## Limits and scaling of autocatalytic surface oxidation

Let $\theta$ be the oxidised fraction of the sites on a hydrogen-terminated silicon surface in rinse water. The model assumes constant temperature and dissolved-oxygen content, laterally uniform $\theta$, and $\theta(0)=0$. Unassisted oxidation has rate constant $k_0>0$, and oxidised sites assist it with rate constant $k_1\ge 0$:

$$\frac{d\theta}{dt}=(k_0+k_1\theta)(1-\theta).$$

### Dimensionless form

Both constants are inverse times, so $\theta$ depends on $\tau=k_0t$ and $r=k_1/k_0$ alone. Separation by partial fractions gives, with $K=k_0+k_1$,

$$\frac{1+r\theta}{1-\theta}=e^{Kt},\qquad \theta=\frac{1-e^{-Kt}}{1+r\,e^{-Kt}}.$$

Multiplying both rate constants by $\lambda$ divides every time by $\lambda$ and leaves $\theta(Kt)$ unchanged.

### Short and long times

At fixed $r$, expansion in $\tau$ and in $e^{-Kt}$ gives

$$\theta=\tau+\tfrac12(r-1)\tau^2+O(\tau^3),$$

$$1-\theta=(1+r)e^{-Kt}-r(1+r)e^{-2Kt}+O(e^{-3Kt}).$$

The initial curvature changes sign at $r=1$.

### Weak and strong autocatalysis

For $r\to0$ at fixed $\tau$, differentiation with respect to $r$ gives first-order kinetics and its correction:

$$\theta=1-e^{-\tau}+r\,e^{-\tau}(\tau-1+e^{-\tau})+O(r^2).$$

For $r\to\infty$ at fixed $T=k_1t$, expansion in $1/r$ gives

$$\theta=\frac{e^T-1}{r}+\frac{e^T(T+1-e^T)}{r^2}+O(r^{-3}).$$

The leading term reaches order one when $e^T\sim r$. Setting $Kt=\ln r+x$ therefore resolves the rise:

$$\theta=\frac1{1+e^{-x}}-\frac1{r(1+e^x)}.$$

At fixed $x$ the limit is a logistic curve of width $1/K$ in time, delayed by $\ln r/K$.

### Crossovers

The two oxidation channels have equal rates at $\theta=1/r$. For $r>1$ this occurs at

$$t_\times=\frac1K\ln\frac{2r}{r-1}.$$

The total rate is a downward parabola in $\theta$ for $k_1>0$, with its vertex at $\theta_*=(r-1)/(2r)$. Hence, for $r>1$, oxidation is fastest at

$$t_*=\frac{\ln r}{K}.$$

For $r\le1$ it is fastest at $t=0$. At fixed $k_0$, $t_*$ vanishes at $r=1$ and as $r\to\infty$. Its maximum satisfies $\ln r=1+1/r$, which gives $r=$ 3.59 and $k_0t_*=$ 0.278.

### Queue time

The time to reach a permitted fraction $\theta_c$, with $0<\theta_c<1$, is

$$t_c=\frac1K\ln\frac{1+r\theta_c}{1-\theta_c}.$$

With $L=\ln[r\theta_c/(1-\theta_c)]$, its limits at fixed $\theta_c$ are

$$k_0t_c=-\ln(1-\theta_c)+r[\theta_c+\ln(1-\theta_c)]+O(r^2)\quad(r\to0),$$

$$k_0t_c=\frac Lr+\frac{1/\theta_c-L}{r^2}+O\!\left(\frac{\ln r}{r^3}\right)\quad(r\to\infty).$$

### Numbers for a model rinse

Take assumed constants $k_0=$ 2 × 10⁻⁵ $\mathrm{s^{-1}}$ and $k_1=$ 10⁻³ $\mathrm{s^{-1}}$, and a permitted fraction $\theta_c=$ 0.05. Then $r=$ 50 and $r\theta_c=$ 2.50, so the assisted channel is the faster one at the threshold.

| Quantity | Time (s) |
|---|---:|
| Equal channel rates, $t_\times$ | 699 |
| Fastest oxidation, $t_*$ | 3840 |
| Queue time, full formula | 1280 |
| Queue time, leading large-$r$ term | 968 |
| Queue time, two large-$r$ terms | 1350 |
| Queue time with $k_1=0$ | 2560 |

For these parameters the second large-$r$ term brings the estimate closer to the full formula, and autocatalysis shortens the queue time.

The plot below shows the queue time and its large-$r$ estimates against $k_1$, with $k_0=$ 2 × 10⁻⁵ $\mathrm{s^{-1}}$ and $\theta_c=$ 0.05 held fixed. The leading term lies below the full formula and the two-term estimate above it, and both approach it as $k_1$ grows.

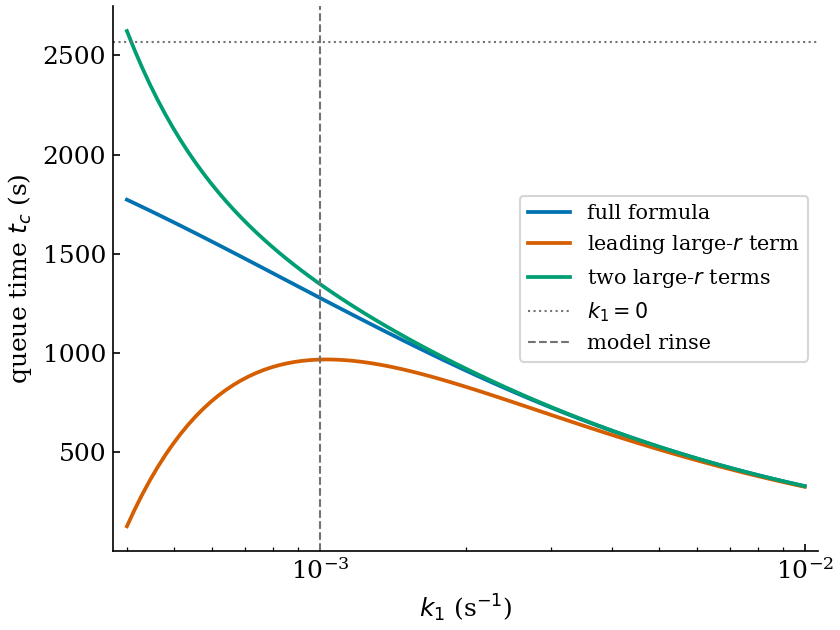

